# Fang–Howard form factor at the Thomas–Fermi wave number

## Result

Electrons occupy the lowest subband of a channel in $z>0$, with the real, normalised Fang–Howard envelope

$$\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad \psi(z)=0\ \text{ for } z\le 0 .$$

If the absolute permittivity $\varepsilon$ is the same on both sides of $z=0$, their unscreened Coulomb interaction at in-plane wave number $q>0$ is

$$V(q)=\frac{e^2}{2\varepsilon q}\,G(q),\qquad G(q)=\frac{b\,(8b^2+9bq+3q^2)}{8\,(b+q)^3}.$$

Equations are in SI units, $e>0$ is the elementary charge, and the in-plane transform is $V(q)=\int d^2r\,V(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}$.

## Problem

A model InAlN/GaN channel has its interface at $z=0$ and GaN in $z>0$. Find $G$ and $V$ at the Thomas–Fermi wave number $q_{TF}$, defined for a layer of zero thickness by

$$\frac{e^2}{2\varepsilon q_{TF}}\,D=1,$$

where $D$ is the density of states per area and energy, both spins included.

Data:

- The relative permittivity is $\kappa=$ 10.4, the compiled static value for GaN along $c$ at 300 K (Ioffe Institute). The model assumes that it holds in all directions and on both sides of the interface, so $\varepsilon=\kappa\varepsilon_0$.
- The assumed effective mass is $m=$ 0.2 $m_e$, in one isotropic parabolic valley.
- The assumed mean distance of the electrons from the interface is $\bar z=$ 2 nm.
- The barrier is assumed impenetrable, and the envelope is the Fang–Howard function above.

## Solution

**Answer.** At $q_{TF}=$ 0.727 nm⁻¹ the form factor is $G=$ 0.499, and the interaction is $V=$ 0.597 eV nm². Finite thickness lowers the interaction by 50.1 % relative to a layer of zero thickness.

### Proof of the formula

**1. Interaction between two planes.** Fix one electron in the plane $z'$. After the in-plane transform, Poisson's equation for the potential energy $U_q(z)$ of a second electron is

$$\left(\frac{d^2}{dz^2}-q^2\right)U_q=-\frac{e^2}{\varepsilon}\,\delta(z-z').$$

The solution that decays on both sides is $U_q=A\,e^{-q|z-z'|}$. Its slope jumps by $-2qA$ at $z'$, and the equation requires a jump of $-e^2/\varepsilon$. Hence $A=e^2/(2\varepsilon q)$. Equal permittivities mean that the interface adds no image term.

**2. Average over the subband.** Both electrons have the density $\rho(z)=\psi^2=\tfrac12 b^3z^2e^{-bz}$. Therefore

$$G(q)=\int_0^\infty\! dz\int_0^\infty\! dz'\,\rho(z)\,\rho(z')\,e^{-q|z-z'|}.$$

**3. Distribution of the separation.** Let $s=|z-z'|$. The two orderings of the electrons contribute equally, so the probability density of $s$ is

$$P(s)=2\int_0^\infty\rho(z)\,\rho(z+s)\,dz=\frac{b^6}{2}\,e^{-bs}\int_0^\infty z^2(z+s)^2e^{-2bz}\,dz .$$

Expanding the square and using $\int_0^\infty z^n e^{-2bz}dz=n!/(2b)^{n+1}$ gives

$$P(s)=\frac b8\,e^{-bs}\left(3+3bs+b^2s^2\right).$$

**4. Last integral.** Weighting $P(s)$ with $e^{-qs}$ gives

$$G(q)=\frac b8\left[\frac{3}{b+q}+\frac{3b}{(b+q)^2}+\frac{2b^2}{(b+q)^3}\right].$$

Over the common denominator the numerator is $3(b+q)^2+3b(b+q)+2b^2=8b^2+9bq+3q^2$, which proves the result. In the limit $q\to0$ it gives $G=1$.

### Evaluation

**Envelope parameter.** The mean distance is $\bar z=\int_0^\infty z\rho\,dz=3/b$, so

$$b=\frac{3}{\bar z}=\text{1.50}\ \text{nm}^{-1}.$$

**Density of states.** With two spins, the number of states per area below wave number $k$ is $k^2/(2\pi)$. Since $E=\hbar^2k^2/(2m)$,

$$D=\frac{m}{\pi\hbar^2}=\text{0.835}\ \text{eV}^{-1}\,\text{nm}^{-2}.$$

**Thomas–Fermi wave number.** With $e^2/\varepsilon=$ 1.74 eV nm, the definition gives

$$q_{TF}=\frac{e^2D}{2\varepsilon}=\text{0.727}\ \text{nm}^{-1}.$$

**Form factor.** Dividing numerator and denominator by $b^3$ and writing $x=q_{TF}/b=$ 0.485,

$$G=\frac{8+9x+3x^2}{8(1+x)^3}=\text{0.499}.$$

**Interaction.** By the definition of $q_{TF}$, the zero-thickness interaction there is $1/D=$ 1.20 eV nm². Thus

$$V(q_{TF})=\frac{G}{D}=\text{0.597}\ \text{eV nm}^2.$$

**Check by a bound.** The mean separation is $\bar s=\int_0^\infty sP\,ds=15/(8b)=$ 1.25 nm. Because the exponential is convex, Jensen's inequality requires $G\ge e^{-q_{TF}\bar s}=$ 0.403. Because $e^{-qs}\le1$, it also follows that $G\le1$. The computed value satisfies both conditions.

The check by a bound is plotted here over a range of wave numbers, with $G(q)$ and its two bounds drawn for the fixed mean distance $\bar z=$ 2 nm. The form factor starts at 1 for $q\to0$ and falls as $q$ grows, but stays above $e^{-q\bar s}$. The vertical line marks $q_{TF}$, where $G=$ 0.499 lies between the lower bound 0.403 and 1.

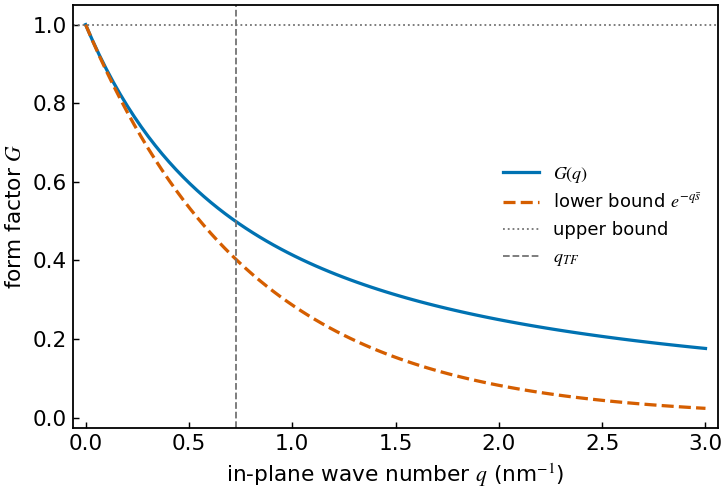

